Residual staircase slope of a floating-gate cell with interpoly leakage

Model and conventions

A floating gate lies between a small EEPROM tunnel window (layer 1, area S₁, thickness t₁) and a large interpoly capacitor (layer 2, area S₂, thickness t₂). The control gate is at V_CG > 0, and all other terminals are grounded. We assume uniform fields, no charge trapped in the dielectrics, no work-function offsets and no voltage drop inside the electrodes. The floating gate has a constant capacitance C_CG to the control gate and a constant total capacitance C_T, which includes its capacitances to all grounded terminals. The coupling ratio is a = C_CG/C_T.

A floating-gate charge Q shifts the threshold voltage, seen from the control gate, by Δ = −Q/C_CG from its neutral value. The voltage across layer 1 is U₁ = aV_CG + Q/C_T, so the layer voltages and fields are

U₁ = a(V_CG − Δ),   U₂ = V_CG − U₁,   Eᵢ = Uᵢ/tᵢ.   (1)

With both fields positive, electrons enter through layer 1 and leave through layer 2. We take Fowler–Nordheim currents of magnitude

Iᵢ = SᵢAᵢEᵢ² exp(−Bᵢ/Eᵢ),   (2)

with positive constants Aᵢ and Bᵢ, and define

gᵢ = d ln Iᵢ/dEᵢ = 2/Eᵢ + Bᵢ/Eᵢ²,   nᵢ = gᵢEᵢ = 2 + Bᵢ/Eᵢ.   (3)

Balance and slope

Charge conservation gives C_CG dΔ/dt = I₁ − I₂, where t without an index is time. At fixed V_CG, raising Δ lowers I₁ and raises I₂, and their difference changes sign between U₁ = V_CG and U₁ = 0. There is therefore one balance point, I₁ = I₂ = I, and it is stable. Linearising about it gives the relaxation time τ = C_T/[I(g₁/t₁ + g₂/t₂)].

We assume that each step of the control-gate staircase is held for many τ, so that the threshold reaches its saturated value V_Tsat. From here on Δ denotes the saturated shift. The logarithm of I₁ = I₂ reads

K ≡ ln[S₂A₂/(S₁A₁)] = 2 ln(E₁/E₂) + n₂ − n₁.   (4)

At fixed a, areas and prefactors thus enter the saturated threshold through the single number K.

Along the staircase the currents stay equal, so g₁ dE₁ = g₂ dE₂. With w = dU₁/dV_CG this becomes g₁w/t₁ = g₂(1 − w)/t₂, or

w/(1 − w) = t₁g₂/(t₂g₁) = n₂U₁/(n₁U₂).   (5)

Equation (1) gives Δ = V_CG − U₁/a, so the residual slope is

s = dV_Tsat/dV_CG = 1 − w/a = 1 − (1/a) t₁g₂/(t₁g₂ + t₂g₁).   (6)

The slope is negative when w > a. A small step δV then raises U₁ by a δV at frozen charge, while the new balance requires the larger rise w δV, and the floating gate makes up the difference by losing electrons.

A positive shift requires U₁ < aV_CG. A positive shift and a negative slope therefore occur together when

U₁/U₂ < a/(1 − a) < (n₂/n₁)(U₁/U₂).   (7)

This needs n₂ > n₁, which by (4) means S₂A₂E₂² > S₁A₁E₁². A large interpoly area over a small window favours that inequality.

The data

Our model cell has the assumed values t₁ = 8 nm, t₂ = 15 nm, B₁ = 25 V/nm, S₂/S₁ = 1000 and a = 0.600. We give a an assumed standard error of 0.005 and treat the other four values as free of error. The readings below were made for this exercise and rounded to q = 0.01 V.

k     V_CG (V)     shift yₖ (V)
−2    14.0         0.81
−1    15.0         0.79
0     16.0         0.76
1     17.0         0.72
2     18.0         0.67

The unknowns are the interpoly parameters B₂ and A₂/A₁.

Inverting the data

We estimate the central shift Δ₀ and slope s by fitting the parabola Δ₀ + shk + ck² by least squares, where h = 1.0 V is the step height. The normal equations are 5Δ₀ + 10c = Σyₖ, 10sh = Σkyₖ and 10Δ₀ + 34c = Σk²yₖ. They give

Δ₀ = Σ(17 − 5k²)yₖ/35 = 0.760 V,
s = Σkyₖ/(10h) = -0.0350.   (8)

The shift fixes the operating point. At V_CG = 16.0 V, equation (1) gives U₁ = 9.144 V, U₂ = 6.856 V, E₁ = 1.143 V/nm and E₂ = 0.4571 V/nm. Equation (3) then gives n₁ = 23.87.

The slope fixes the steepness of the interpoly current. From (6), w = a(1 − s) = 0.6210, and (5) and (3) yield

n₂ = n₁(U₂/U₁) w/(1 − w) = 29.33,
B₂ = (n₂ − 2)U₂/t₂ = 12.5 V/nm.   (9)

Equation (4) gives K = 7.29, so A₂/A₁ = (S₁/S₂) exp K = 1.46. The three members of (7) are 1.33, 1.50 and 1.64, in the required order.

Solving (4) with these parameters at all five voltages reproduces the readings to within 2.0 mV, less than half the rounding interval.

How the errors carry through

We model the rounding errors as independent and uniform over a width q, so each has the standard deviation σ = q/√12 = 2.9 mV. Summing the squared weights in (8) gives

σ(Δ₀) = σ√(17/35) = 2.0 mV,
σ(s) = σ/(h√10) = 9.1 × 10⁻⁴.

The weights of Δ₀ are even in k and those of s are odd, so the two errors are uncorrelated. The slope lies 38 standard errors below zero, and this conclusion does not involve a.

The parabola also introduces a bias. Applying (8) to the unrounded shifts of the fitted model changes the slope by 1.2 × 10⁻⁴, which is less than a fifth of σ(s). We leave it out of the error budget.

To first order at fixed V_CG, errors in Δ₀, s and a change the operating point by

δU₁ = −δU₂ = −a δΔ₀ + U₁ δa/a,
δw = −a δs + w δa/a.

Differentiating (3), (9) and (4) passes these changes on:

δn₁ = −(n₁ − 2) δU₁/U₁,
δn₂/n₂ = δn₁/n₁ − (1/U₁ + 1/U₂) δU₁ + δw/[w(1 − w)],
δB₂/B₂ = δn₂/(n₂ − 2) − δU₁/U₂,
δK = δn₂ − δn₁ + 2(1/U₁ + 1/U₂) δU₁.   (10)

A slope error by itself leaves U₁ unchanged and gives δK = −a n₂ δs/[w(1 − w)], an amplification by a factor of 75. Raising each quantity in turn by one standard error gives the following changes.

Quantity     δB₂ (V/nm)     δK
Δ₀           0.01           0.009
s            -0.03          -0.068
a            -0.21          0.072

We take the error of a to be independent of the readings, so each column adds in quadrature. Since δK is the relative error of A₂/A₁, the results for the model cell are

B₂ = (12.5 ± 0.2) V/nm,
A₂/A₁ = 1.46 ± 0.15.

The coupling ratio supplies 98 percent of the variance of B₂, so a better B₂ requires a better a. The slope and the coupling ratio contribute about equally to the error of A₂/A₁.

Check and prediction

The readings were generated from (4) with the stated a and the assumed values B₂ = 12.5 V/nm and A₂/A₁ = 1.5. The inferred B₂ and K differ from the generating values by 0.0093 V/nm and 0.024. Both differences lie within the standard errors due to the readings alone, 0.032 V/nm and 0.069.

Enlarging the tunnel window by a factor of 10, with a, the thicknesses and the Aᵢ and Bᵢ held fixed, lowers K by ln 10. With the inferred parameters, (4) and (6) then give a shift of 1.33 V and a slope of +0.031 at V_CG = 16.0 V. In this model cell the larger window raises the saturated threshold and reverses the sign of the residual slope.

Solving (4) at each V_CG for both window sizes, with a = 0.600 and the inferred B₂ and A₂/A₁, gives the saturated shifts plotted here. The curve of the model cell (K = 7.29) follows the five readings and falls as V_CG rises. With the window enlarged by a factor of 10 (K = 4.99), the shift is larger and rises over the whole range shown.

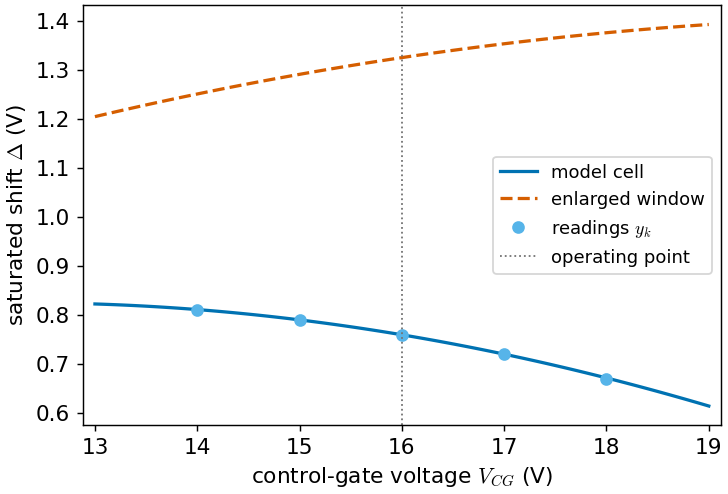

